# Optimum bit-line capacitance for ferroelectric read-out

## Statement

A ferroelectric capacitor is read by raising its plate line to $V_{DD}$ while its other electrode sits on a floating bit line of capacitance $C_{BL}$. If the cell must keep at least the voltage $V_{sat}$ to switch fully, the fully switched signal is largest at

$$
C_{BL}^{*}=\frac{2P_rA+C_FV_{sat}}{V_{DD}-V_{sat}},
$$

and its largest value is

$$
\Delta V_{max}=\frac{2P_rA\,(V_{DD}-V_{sat})}{2P_rA+C_FV_{DD}} .
$$

Here $P_r$ is the magnitude of the remanent polarisation, $A$ the electrode area and $C_F$ the capacitance of the cell without switching. The statement holds for $0<V_{sat}<V_{DD}$ and positive $P_r$, $A$ and $C_F$, under the premises below.

## Conventions and cell model

The bit line is discharged to zero and then isolated. The plate line starts at zero, rises to $V_{DD}$ and stays there until the charges have settled. The bit-line voltage is $u$, and the cell voltage $V$ is the plate-line voltage minus $u$. Polarisation counts as positive in the direction that a positive $V$ favours.

The charge $q$ is the charge that has flowed onto the plate-side electrode since the start of the read. After settling it obeys

$$
q=C_FV+sQ_s,\qquad Q_s=2P_rA .
$$

The index $s$ distinguishes the two stored states:

- $s=1$: the cell held $-P_r$ and has been reversed to $+P_r$. The polarisation changes by $2P_r$, which supplies the charge $Q_s$.
- $s=0$: the cell held $+P_r$ and keeps it. Its charge comes from the linear term alone.

The settled bit-line voltages are $u_1$ and $u_0$, and the signal is $\Delta V=u_1-u_0$. The settled cell voltage in the switched case is $V_1=V_{DD}-u_1$. The design rule is

$$
V_1\ge V_{sat},
$$

and under this rule the reversal is taken as complete. A capacitance $C_{BL}$ that satisfies the rule is called admissible.

## First derivation: charge balance and monotonicity

**Settled voltages.** The isolated bit-line conductor includes the lower electrode of the cell. Its total charge stays at its initial value, so the charge $C_{BL}u$ on the bit-line capacitance equals the charge $q$ that has passed through the cell:

$$
C_{BL}u=q .
$$

The plate driver fixes $V=V_{DD}-u$. Inserting the cell model gives

$$
C_{BL}u_s=C_F(V_{DD}-u_s)+sQ_s ,
$$

and collecting the terms in $u_s$ gives

$$
u_s=\frac{C_FV_{DD}+sQ_s}{C_{BL}+C_F}.
$$

**Signal.** The linear contribution $C_FV_{DD}$ is common to both states and drops out of the difference:

$$
\Delta V=\frac{Q_s}{C_{BL}+C_F}.
$$

Its derivative is

$$
\frac{d\,\Delta V}{dC_{BL}}=-\frac{Q_s}{(C_{BL}+C_F)^2}<0 .
$$

A smaller bit-line capacitance therefore gives a larger signal, as long as the reversal remains complete.

**Voltage left on the cell.** In the switched case

$$
V_1=V_{DD}-u_1=\frac{C_{BL}V_{DD}-Q_s}{C_{BL}+C_F}.
$$

The derivative of this voltage has the opposite sign:

$$
\frac{dV_1}{dC_{BL}}
=\frac{V_{DD}(C_{BL}+C_F)-(C_{BL}V_{DD}-Q_s)}{(C_{BL}+C_F)^2}
=\frac{C_FV_{DD}+Q_s}{(C_{BL}+C_F)^2}>0 .
$$

A smaller bit-line capacitance charges to a higher voltage and leaves less voltage on the cell. The signal and the switching condition thus pull in opposite directions.

**Limit of the admissible range.** Since $C_{BL}+C_F$ is positive, the rule $V_1\ge V_{sat}$ can be multiplied by it:

$$
C_{BL}V_{DD}-Q_s\ge V_{sat}C_{BL}+V_{sat}C_F .
$$

Collecting the terms in $C_{BL}$ gives

$$
C_{BL}(V_{DD}-V_{sat})\ge Q_s+C_FV_{sat}.
$$

The bracket on the left is positive, so division preserves the inequality:

$$
C_{BL}\ge\frac{Q_s+C_FV_{sat}}{V_{DD}-V_{sat}}=C_{BL}^{*}.
$$

The admissible range includes its lower end. Because $\Delta V$ falls strictly with $C_{BL}$, its maximum over this range lies at $C_{BL}^{*}$ and nowhere else.

**Value at the maximum.** The sum in the denominator of the signal becomes

$$
C_{BL}^{*}+C_F
=\frac{Q_s+C_FV_{sat}+C_FV_{DD}-C_FV_{sat}}{V_{DD}-V_{sat}}
=\frac{Q_s+C_FV_{DD}}{V_{DD}-V_{sat}} .
$$

Dividing $Q_s$ by this sum and restoring $Q_s=2P_rA$ gives the stated $\Delta V_{max}$. $\blacksquare$

## Second derivation: energy minimum and an upper bound

This route finds the settled state from an energy. It then bounds the signal without differentiating with respect to $C_{BL}$.

**Energy of the settled polarisation state.** Let the polarisation have reached its final pattern, labelled by $s$. The charge $q$ can still move between driver, cell and bit line. Three energies depend on it.

- The bit line stores $q^2/(2C_{BL})$, since the isolated conductor passes the charge $q$ on to it.
- The cell stores $(q-sQ_s)^2/(2C_F)$ on its linear branch, plus a term $E_s$ that belongs to the polarisation pattern and does not depend on $q$.
- The driver delivers $q$ at the fixed voltage $V_{DD}$ and loses the energy $V_{DD}q$.

Their sum is

$$
G_s(q)=\frac{q^2}{2C_{BL}}+\frac{(q-sQ_s)^2}{2C_F}+E_s-V_{DD}q .
$$

Resistance in the circuit dissipates energy while charge flows, and the charge settles at the minimum of $G_s$. The second derivative, $1/C_{BL}+1/C_F$, is positive, so there is one minimum. It satisfies

$$
\frac{q_s}{C_{BL}}+\frac{q_s-sQ_s}{C_F}=V_{DD}.
$$

The first term is the bit-line voltage $u_s$, and the second is the cell voltage.

**A ratio free of the bit-line capacitance.** Multiplying the minimum condition by $C_F$ and writing $q_s=C_{BL}u_s$ gives

$$
(C_{BL}+C_F)\,u_s=C_FV_{DD}+sQ_s .
$$

Dividing the equation for $s=0$ by that for $s=1$ removes the factor $C_{BL}+C_F$:

$$
\frac{u_0}{u_1}=\frac{C_FV_{DD}}{C_FV_{DD}+Q_s}.
$$

The signal is therefore a fixed fraction of the switched bit-line voltage:

$$
\Delta V=u_1-u_0=\kappa u_1,\qquad
\kappa=\frac{Q_s}{Q_s+C_FV_{DD}} .
$$

The fraction $\kappa$ depends on the cell and the supply, but not on the bit line. To maximise the signal is to maximise $u_1$.

**Upper bound.** The cell must keep $V_{sat}$ out of the total $V_{DD}$, so $u_1\le V_{DD}-V_{sat}$. Every admissible bit line thus obeys

$$
\Delta V\le\kappa\,(V_{DD}-V_{sat})
=\frac{Q_s(V_{DD}-V_{sat})}{Q_s+C_FV_{DD}} .
$$

The right-hand side is the stated $\Delta V_{max}$.

**Capacitance that reaches the bound.** Equality requires $u_1=V_{DD}-V_{sat}$. The cell term in the minimum condition then equals $V_{sat}$:

$$
\frac{q_1-Q_s}{C_F}=V_{sat}
\quad\Longrightarrow\quad
q_1=Q_s+C_FV_{sat}.
$$

The bit line has to hold this charge at the voltage $V_{DD}-V_{sat}$. Its capacitance is the ratio of the two:

$$
C_{BL}^{*}=\frac{q_1}{u_1}=\frac{Q_s+C_FV_{sat}}{V_{DD}-V_{sat}} .
$$

This value is positive, so the bound is attained. $\blacksquare$

## What each route assumes

Both routes share these premises:

1. The bit line starts at zero, is isolated during the read and loses no charge by leakage.
2. $C_{BL}$ does not depend on voltage.
3. Switched and unswitched cells have the same constant $C_F$ on the branches used.
4. $P_r$, $C_F$ and $V_{sat}$ do not change when $C_{BL}$ is changed.
5. The reversal is complete when the settled cell voltage is at least $V_{sat}$, and the pulse lasts until the charges have settled.

The first route adds the voltage balance $V=V_{DD}-u$ as a premise. It needs no stored energy and no statement about dissipation. Its optimum follows from the opposite monotonic trends of $\Delta V$ and $V_1$.

The second route adds a stored energy for the linear branch at fixed polarisation, and relaxation to the minimum of the total energy. The voltage balance then follows from the minimum condition. Its optimum follows from the proportionality $\Delta V=\kappa u_1$ and a bound that can be attained.

## Three-dimensional HfO₂-based capacitor

**Scaling with area.** Consider a model capacitor of the HfO₂-based kind, folded over a footprint $A_0$ so that its electrode area is $A=gA_0$. The film has the same thickness $d$, relative permittivity $\varepsilon_r$ and remanent polarisation over the whole area, and the field is uniform across its thickness. Then

$$
C_F=\frac{\varepsilon_0\varepsilon_r gA_0}{d}.
$$

Both $Q_s$ and $C_F$ are proportional to $g$. The two results become

$$
C_{BL}^{*}=gA_0\,\frac{2P_r+\varepsilon_0\varepsilon_rV_{sat}/d}{V_{DD}-V_{sat}},
\qquad
\Delta V_{max}=\frac{2P_r(V_{DD}-V_{sat})}{2P_r+\varepsilon_0\varepsilon_rV_{DD}/d}.
$$

The area gain multiplies the optimum capacitance by $g$ and leaves the largest signal unchanged. It lets the same largest signal be reached on a bit line with $g$ times the capacitance.

**Numerical model.** The footprint is 10000 nm², the area gain 5, the film thickness 10 nm and the supply 2.5 V. The assumed film parameters are $P_r$ = 0.2 C/m², $\varepsilon_r$ = 30 and $V_{sat}$ = 1.5 V. The results below belong to this model.

The limit of the admissible range in the first derivation is where the rising cell voltage $V_1$ reaches $V_{sat}$, and the falling signal $\Delta V$ is largest there among admissible bit lines. Both are plotted against $C_{BL}/C_{BL}^{*}$ for the cell above, with the area gain fixed at 5, the supply at 2.5 V and $V_{sat}$ at 1.5 V. To the left of $C_{BL}^{*}$ the curves only continue the formulas for complete reversal, and the larger signal they show there is not admissible.

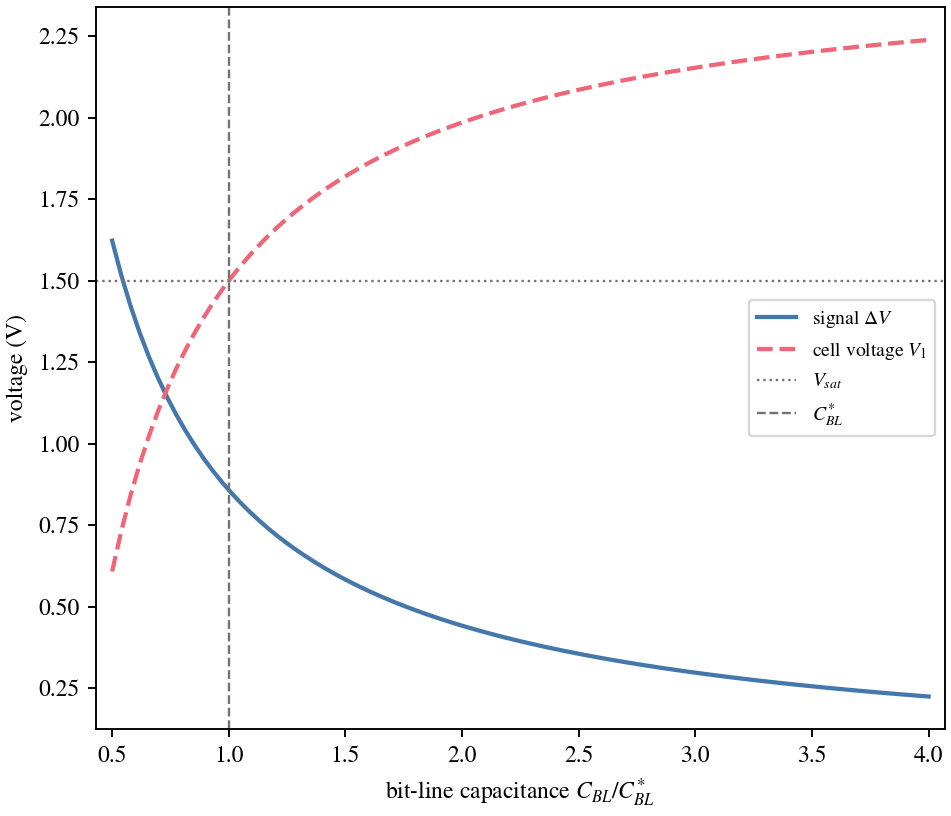

| Quantity | Value |
|---|---|
| Switched charge $Q_s$ | 2.00 × 10⁻¹⁴ C |
| Cell capacitance $C_F$ | 1.33 × 10⁻¹⁵ F |
| Optimum $C_{BL}^{*}$ | 2.20 × 10⁻¹⁴ F |
| Switched bit-line voltage $u_1$ | 1 V |
| Unswitched bit-line voltage $u_0$ | 0.142 V |
| Largest signal $\Delta V_{max}$ | 0.858 V |

Larger bit lines leave more voltage on the cell and give less signal:

| $C_{BL}/C_{BL}^{*}$ | Cell voltage $V_1$ (V) | Signal $\Delta V$ (V) |
|---|---|---|
| 1 | 1.50 | 0.858 |
| 2 | 1.99 | 0.441 |
| 4 | 2.24 | 0.224 |

**Comparison with a flat capacitor.** A flat capacitor on the same footprint has $g=1$. Its own optimum bit line is 4.40 × 10⁻¹⁵ F, and its largest signal is the same 0.858 V. On the bit line that is optimal for the folded capacitor, it gives 0.180 V. Conversely, the folded capacitor does not meet the switching rule on the flat capacitor's optimum bit line, because that capacitance lies below its own $C_{BL}^{*}$.

For any common bit line that is admissible for both, the ratio of the signals is

$$
\frac{\Delta V(g)}{\Delta V(1)}=g\,\frac{C_{BL}+C_{F,0}}{C_{BL}+gC_{F,0}},
\qquad C_{F,0}=\frac{\varepsilon_0\varepsilon_rA_0}{d}.
$$

For $g>1$ the fraction is below one, so the signal grows by less than the area. In the model, at the optimum of the folded capacitor, the ratio is 4.77.

## Use in design

**Fixed bit line.** If the layout fixes $C_{BL}$, the switching rule can be solved for the supply:

$$
V_{DD}\ge V_{sat}+\frac{Q_s+C_FV_{sat}}{C_{BL}} .
$$

It can equally be solved for the area gain:

$$
g\le\frac{C_{BL}(V_{DD}-V_{sat})}{A_0\,(2P_r+\varepsilon_0\varepsilon_rV_{sat}/d)} .
$$

At fixed $C_{BL}$ the signal $2P_rgA_0/(C_{BL}+gC_{F,0})$ rises with $g$. The best gain is thus the upper limit, and there the signal equals $\Delta V_{max}$.

**Spread of the bit-line capacitance.** Let the capacitance lie anywhere between $(1-\delta)C_{nom}$ and $(1+\delta)C_{nom}$, with $0<\delta<1$. Every line is admissible if the smallest one is, which requires $C_{nom}\ge C_{BL}^{*}/(1-\delta)$. The weakest signal belongs to the largest line. It is greatest when the nominal value takes its lower limit:

$$
\Delta V_{low}=\frac{Q_s}{C_{BL}^{*}\,\dfrac{1+\delta}{1-\delta}+C_F}.
$$

For an assumed $\delta$ of 0.1, the model needs a nominal capacitance of 2.44 × 10⁻¹⁴ F and guarantees a signal of 0.709 V.

**Supply voltage.** With the bit line readjusted to its optimum at each supply voltage,

$$
\frac{\partial\,\Delta V_{max}}{\partial V_{DD}}
=\frac{Q_s(Q_s+C_FV_{sat})}{(Q_s+C_FV_{DD})^2}>0 .
$$

A higher supply raises the largest signal. As $V_{DD}$ grows without limit at fixed cell parameters, $\Delta V_{max}$ approaches $Q_s/C_F$, which is the upper limit set by the cell itself.